Gauge-origin error of the magnetisability in a finite basis: problems and solutions

Conventions

Hartree atomic units are used (ħ = mₑ = e = 4πε₀ = 1). Lengths are in bohr, and the unit of magnetisability is e²a₀²/mₑ = 7.89 × 10⁻²⁹ J/T². The system consists of N non-relativistic electrons of charge −1 in a local potential V, with fixed nuclei. The spin state is fixed and the spin Zeeman term is left out. A uniform field of strength B along z is described by the vector potential A(r) = ½ B × (r − d), where d is the gauge origin. The magnetisability is ξ_zz = −∂²E/∂B² at B = 0. The subscript ⊥ marks the part of a vector in the xy plane.

A finite basis means a finite space W of N-electron functions that depends on neither B nor d. The energy E is the lowest eigenvalue of the matrix of the Hamiltonian in an orthonormal basis of W. At B = 0 this matrix has eigenvectors |n⟩ and eigenvalues Eₙ. The lowest state |0⟩ is non-degenerate, so ωₙ = Eₙ − E₀ > 0 for n ≥ 1. Sums over n run over n ≥ 1, and ⟨F⟩ means ⟨0|F|0⟩. The operators X = Σᵢ xᵢ and Y = Σᵢ yᵢ are sums over the electrons, and p_x and p_y are components of the total momentum.

Problem 1. The magnetisability for a given origin

Expand the Hamiltonian in B and find ξ_zz in the space W.

Solution. The Hamiltonian is H = Σᵢ ½[pᵢ + A(rᵢ)]² + V, with A = (B/2)(−(y − d_y), x − d_x, 0). Since div A = 0, the two cross terms of the square are equal, and

H = H₀ + (B/2) L(d) + (B²/8) Q(d),   (1)

where H₀ is the field-free Hamiltonian, L(d) = Σᵢ [(rᵢ − d) × pᵢ]_z and Q(d) = Σᵢ |rᵢ − d|⊥².

Non-degenerate perturbation theory, applied to the matrix of (1), gives the coefficient of B² in E as

⟨Q(d)⟩/8 − ¼ Σₙ |⟨n|L(d)|0⟩|²/ωₙ.

The magnetisability is −2 times this coefficient. For Hermitian operators F and G define

(F, G) = 2 Σₙ Re[⟨0|F|n⟩⟨n|G|0⟩]/ωₙ.   (2)

This bracket is symmetric, and it is linear in each argument for real coefficients. Then

ξ_zz(d) = −¼ ⟨Q(d)⟩ + ¼ (L(d), L(d)).   (3)

The first term is the diamagnetic part and the second the paramagnetic part.

Problem 2. Shifting the origin

Find Δξ_zz = ξ_zz(d) − ξ_zz(0) as a polynomial in d.

Solution. Write L and Q for the operators at d = 0. Their definitions give

L(d) = L − d_x p_y + d_y p_x,
Q(d) = Q − 2d_x X − 2d_y Y + N d⊥².

The states |n⟩ do not depend on d. With P_xx = (p_x, p_x), P_yy = (p_y, p_y) and P_xy = (p_x, p_y), the diamagnetic part changes by

½ d_x⟨X⟩ + ½ d_y⟨Y⟩ − ¼ N d⊥²,

and the paramagnetic part by

−½ d_x (L, p_y) + ½ d_y (L, p_x) + ¼ (d_x² P_yy + d_y² P_xx − 2d_x d_y P_xy).

Their sum is

Δξ_zz = ½ d_x [⟨X⟩ − (L, p_y)] + ½ d_y [⟨Y⟩ + (L, p_x)] − ¼ [d_x² (N − P_yy) + d_y² (N − P_xx) + 2d_x d_y P_xy].   (4)

A polynomial vanishes identically if and only if all its coefficients vanish. The conditions for ξ_zz to be independent of the origin are therefore

(L, p_y) = ⟨X⟩,  (L, p_x) = −⟨Y⟩,  P_xx = P_yy = N,  P_xy = 0.   (5)

Problem 3. The sum rules

Prove (5) for a complete basis, in which the sums include the continuum. Identify the steps that change in a finite basis.

Solution. Because V is local, p_x = i[H₀, X]. Between eigenstates of H₀ this gives

⟨n|p_x|0⟩ = iωₙ⟨n|X|0⟩,  equivalently  ⟨0|p_x|n⟩ = i(E₀ − Eₙ)⟨0|X|n⟩.   (6)

Inserting (6) in (2) cancels the denominators:

(F, p_x) = 2 Re[i Σₙ ⟨0|F|n⟩⟨n|X|0⟩].

The product ⟨F⟩⟨X⟩ is real, so the term n = 0 can be added without changing the result. Closure then gives

(F, p_x) = 2 Re[i⟨FX⟩] = i⟨[F, X]⟩,

and in the same way (F, p_y) = i⟨[F, Y]⟩. The commutators

[p_x, X] = [p_y, Y] = −iN,  [p_y, X] = 0,  [L, X] = iY,  [L, Y] = −iX

yield all the conditions (5). In particular P_xx = 2 Σₙ ωₙ|⟨n|X|0⟩|² = N is the Thomas–Reiche–Kuhn sum rule.

In a finite basis let Π be the projector onto W, so that ΠH₀|n⟩ = Eₙ|n⟩. Inserting 1 = Π + (1 − Π) between the factors of the commutator gives

⟨n|p_x|0⟩ = iωₙ⟨n|X|0⟩ + i⟨n|H₀(1 − Π)X − X(1 − Π)H₀|0⟩.

Two steps of the proof thus change. Relation (6) acquires an extra term, and the sum over all states of W gives Π in place of the unit operator.

Problem 4. An atom

(a) Reduce (4) for an atom whose nucleus lies at the coordinate origin and whose space W is invariant under rotations about it.
(b) Assume further that |0⟩ is the non-degenerate ground state of the operator H₀ itself. Find the sign of the error and the condition for it to vanish.

Solution. (a) A non-degenerate state in a rotationally invariant space is spherically symmetric. Hence L|0⟩ = 0 and ⟨X⟩ = ⟨Y⟩ = 0, which removes the linear terms. The tensor formed by the momentum brackets is invariant under rotations, so P_xy = 0 and P_xx = P_yy = P. Therefore

Δξ_zz = −(d⊥²/4)(N − P),  with  P = 2 Σₙ |⟨n|p_x|0⟩|²/(Eₙ − E₀).   (7)

(b) Put K = H₀ − E₀ and |u⟩ = (X − ⟨X⟩)|0⟩. Since K|0⟩ = 0, we have p_x|0⟩ = iK|u⟩. The real number ⟨u|K|u⟩ is then

⟨u|K|u⟩ = −i⟨X p_x⟩ = −(i/2)⟨[X, p_x]⟩ = N/2.

Define a vector in W by |v⟩ = Σₙ |n⟩⟨n|K|u⟩/ωₙ. Within W the matrix of K is diagonal with elements ωₙ, so

⟨v|K|v⟩ = ⟨v|K|u⟩ = Σₙ |⟨n|p_x|0⟩|²/ωₙ = P/2.

Combining these results,

N − P = 2⟨u − v|K|u − v⟩ ≥ 0,   (8)

because u − v is orthogonal to |0⟩ and K is positive on such states. Under this premise a displaced origin makes the atom too diamagnetic or leaves it unchanged.

The error vanishes for d⊥ ≠ 0 if and only if u = v. This equality places X|0⟩ in W. Conversely, if X|0⟩ lies in W, then ⟨n|K|u⟩ = ωₙ⟨n|u⟩ and v = u. The condition is therefore that the basis contain the ground state multiplied by a coordinate.

Problem 5. One electron with one shell of p functions

Take H₀ = −½∇² − Z/r. Let W be spanned by the ground state |0⟩ = (Z³/π)^(1/2) exp(−Zr), by χ = (ζ⁵/π)^(1/2) x exp(−ζr), and by the y and z partners of χ. Find P as a function of s = ζ/Z. Decide whether (6) suffices to remove the error. Evaluate the error for the assumed model parameters Z = 1.3 and s = 0.8.

Solution. The four functions are orthonormal, and symmetry makes H₀ diagonal among them. The radial integrals follow from ∫₀^∞ rᵏ exp(−βr) dr = k!/βᵏ⁺¹, and the angular integral of x²/r² is 4π/3.

The function χ has kinetic energy ζ²/2 and potential energy −Zζ/2, while E₀ = −Z²/2. Thus

ω = Z²(s² − s + 1)/2.

The matrix elements are

⟨χ|p_x|0⟩ = 8iZ s^(5/2)/(1 + s)⁴,
⟨χ|x|0⟩ = 32 s^(5/2)/[Z(1 + s)⁵].

The y and z partners do not couple to |0⟩ through p_x. With t = ln s, the definition of P in (7) gives

P = 256 s⁵/[(1 + s)⁸(s² − s + 1)] = 1/[cosh⁸(t/2) (2 cosh t − 1)].   (9)

Both factors in the last denominator equal 1 at t = 0 and increase with |t|. The deficit δ = 1 − P therefore vanishes at s = 1, where χ is proportional to x|0⟩, and is positive elsewhere, in agreement with (8). For small t each factor is 1 + t² to second order, so δ = 2t² to leading order.

The ratio of the left side of (6) to its right side is (1 + s)/[2(s² − s + 1)]. It equals 1 at s = 1 and at s = 1/2. At s = 1/2, however, (9) gives P = 0.416. Relation (6) without closure is thus insufficient.

With the origin at the nucleus the paramagnetic part vanishes, and ⟨Q⟩ = (2/3)⟨r²⟩ = 2/Z². Hence

ξ₀ = −1/(2Z²).

This is also the complete-basis value, since it depends on |0⟩ alone. For the assumed parameters P = 0.906, δ = 0.0938 and ξ₀ = −0.296. The error −δd⊥²/4 equals ξ₀ at d⊥ = (2/δ)^(1/2)/Z = 3.55 bohr.

Problem 6. Many centres

Place Nₖ electrons at each of the sites Rₖ, with Σₖ Nₖ = N. As a model, let each electron have its own Hamiltonian and its own basis, those of Problem 5 centred on its site, with no interaction or exchange between electrons.

(a) Find the error for a common origin d, and the origin that makes it smallest.
(b) Show that the error disappears if the functions on site k are made field-dependent by the London factor exp(−iΛₖ), with Λₖ = ½[B × (Rₖ − d)]·r.

Solution. (a) The energies of independent electrons add, and so do their magnetisabilities. By Problem 3 the complete-basis value is ξ_ref = Nξ₀ for every origin. From here on Δξ_zz denotes the deviation from ξ_ref. Applying (7) to each electron gives

Δξ_zz = −(δ/4) Σₖ Nₖ |Rₖ − d|⊥².

Introduce the centroid C = Σₖ Nₖ Rₖ/N and write Rₖ − d = (Rₖ − C) + (C − d). The cross terms sum to zero, leaving

Δξ_zz = −(δ/4)[J + N|C − d|⊥²],  with  J = Σₖ Nₖ |Rₖ − C|⊥².   (10)

The error is smallest in magnitude for d⊥ = C⊥. If δ > 0 and J > 0, no common origin removes it.

(b) The gradient ∇Λₖ = ½ B × (Rₖ − d) is the difference between the vector potentials with origins d and Rₖ. For any function φ, therefore,

[p + ½ B × (r − d)] exp(−iΛₖ) φ = exp(−iΛₖ) [p + ½ B × (r − Rₖ)] φ.

Apply this identity twice. The phase then cancels between bra and ket, and the matrix of H becomes the one with the gauge origin on the electron's own site. Each electron contributes ξ₀, for every d and s.

Problem 7. Linear alkanes

Model the chain CₘH₂ₘ₊₂, with m ≥ 2, as in Problem 6. Put m sites on the x axis at an assumed spacing a = 2.4 bohr. Give each CH₂ group 8 electrons and each terminal CH₃ group 9. Keep the assumed Z and s of Problem 5 and the field-independent basis.

(a) Find the error with the origin at the chain centre and at a terminal site.
(b) Find how the absolute and relative errors grow with m, and tabulate them.
(c) How well must the basis satisfy the sum rule for a relative error of at most ε₀ = 0.01 at m = 20, with the origin at the centre?

Solution. (a) The chain has N = 8m + 2 electrons, so

ξ_ref = −(4m + 1)/Z².

Measured from the centre, the sites lie at xₖ = [k − (m + 1)/2]a for k = 1, …, m, and Σₖ xₖ² = a²m(m² − 1)/12. The two additional terminal electrons lie at ±(m − 1)a/2. Thus

J = (2/3)a²m(m² − 1) + ½a²(m − 1)² = a²(m − 1)(4m² + 7m − 3)/6,

and (10) gives

Δξ_zz(centre) = −(δa²/24)(m − 1)(4m² + 7m − 3).   (11)

Moving the origin to a terminal site makes |C − d|⊥ = (m − 1)a/2. This adds −(δa²/8)(4m + 1)(m − 1)², so

Δξ_zz(end) = −(δa²/12)(m − 1)(8m² − m − 3).   (12)

For an origin on the chain axis, a field along y gives the same error as a field along z. A field along x gives none, because no site is displaced from the origin perpendicular to that field. The error of the isotropic mean is therefore 2/3 of (11) or (12).

(b) For large m, (11) has the leading term −δa²m³/6, and the ratio of (12) to (11) tends to 4. The reference value grows linearly in m. The relative error at the best origin is

ε = Δξ_zz(centre)/ξ_ref = δZ²a²(m − 1)(4m² + 7m − 3)/[24(4m + 1)],   (13)

with the leading term δZ²a²m²/24. The model gives the following values, with magnetisabilities in atomic units.

m | ξ_ref | Δξ_zz(centre) | Δξ_zz(end) | ε
2 | −5.33 | −0.608 | −1.22 | 0.114
4 | −10.1 | −6.01 | −16.3 | 0.597
6 | −14.8 | −20.6 | −62.8 | 1.39
10 | −24.3 | −94.6 | −319 | 3.90
20 | −47.9 | −743 | −2720 | 15.5

Although the basis recovers 90.6 % of the sum rule, the error at the best origin first exceeds the reference value in magnitude at m = 6.

Equations (11) and (12) set an error that is cubic in m against a reference value that is only linear. The figure shows the three magnitudes on logarithmic axes for Z = 1.3, s = 0.8 and a = 2.4 bohr, with m treated as continuous. The error overtakes the reference value between m = 3 and 4 for a terminal origin and between m = 5 and 6 for the central one, and for long chains both error curves approach slope 3, a factor of 4 apart.

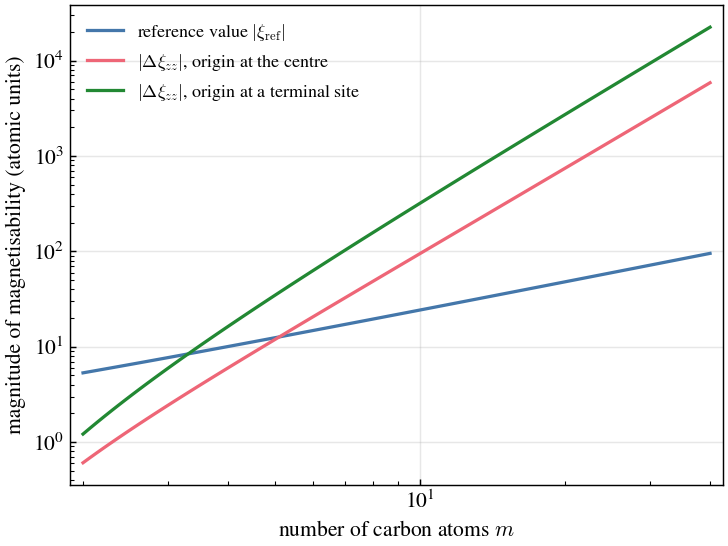

(c) Solving (13) for δ gives

δ ≤ 24ε₀(4m + 1)/[Z²a²(m − 1)(4m² + 7m − 3)].

At m = 20 this requires δ ≤ 6.05 × 10⁻⁵. By (9), the exponent ratio s must then lie between 0.9945 and 1.0055.

For long model chains with a common gauge origin and a fixed δ > 0, the absolute error grows as m³ and the relative error as m². Holding the relative error fixed requires the sum-rule deficit per electron to fall as 1/m².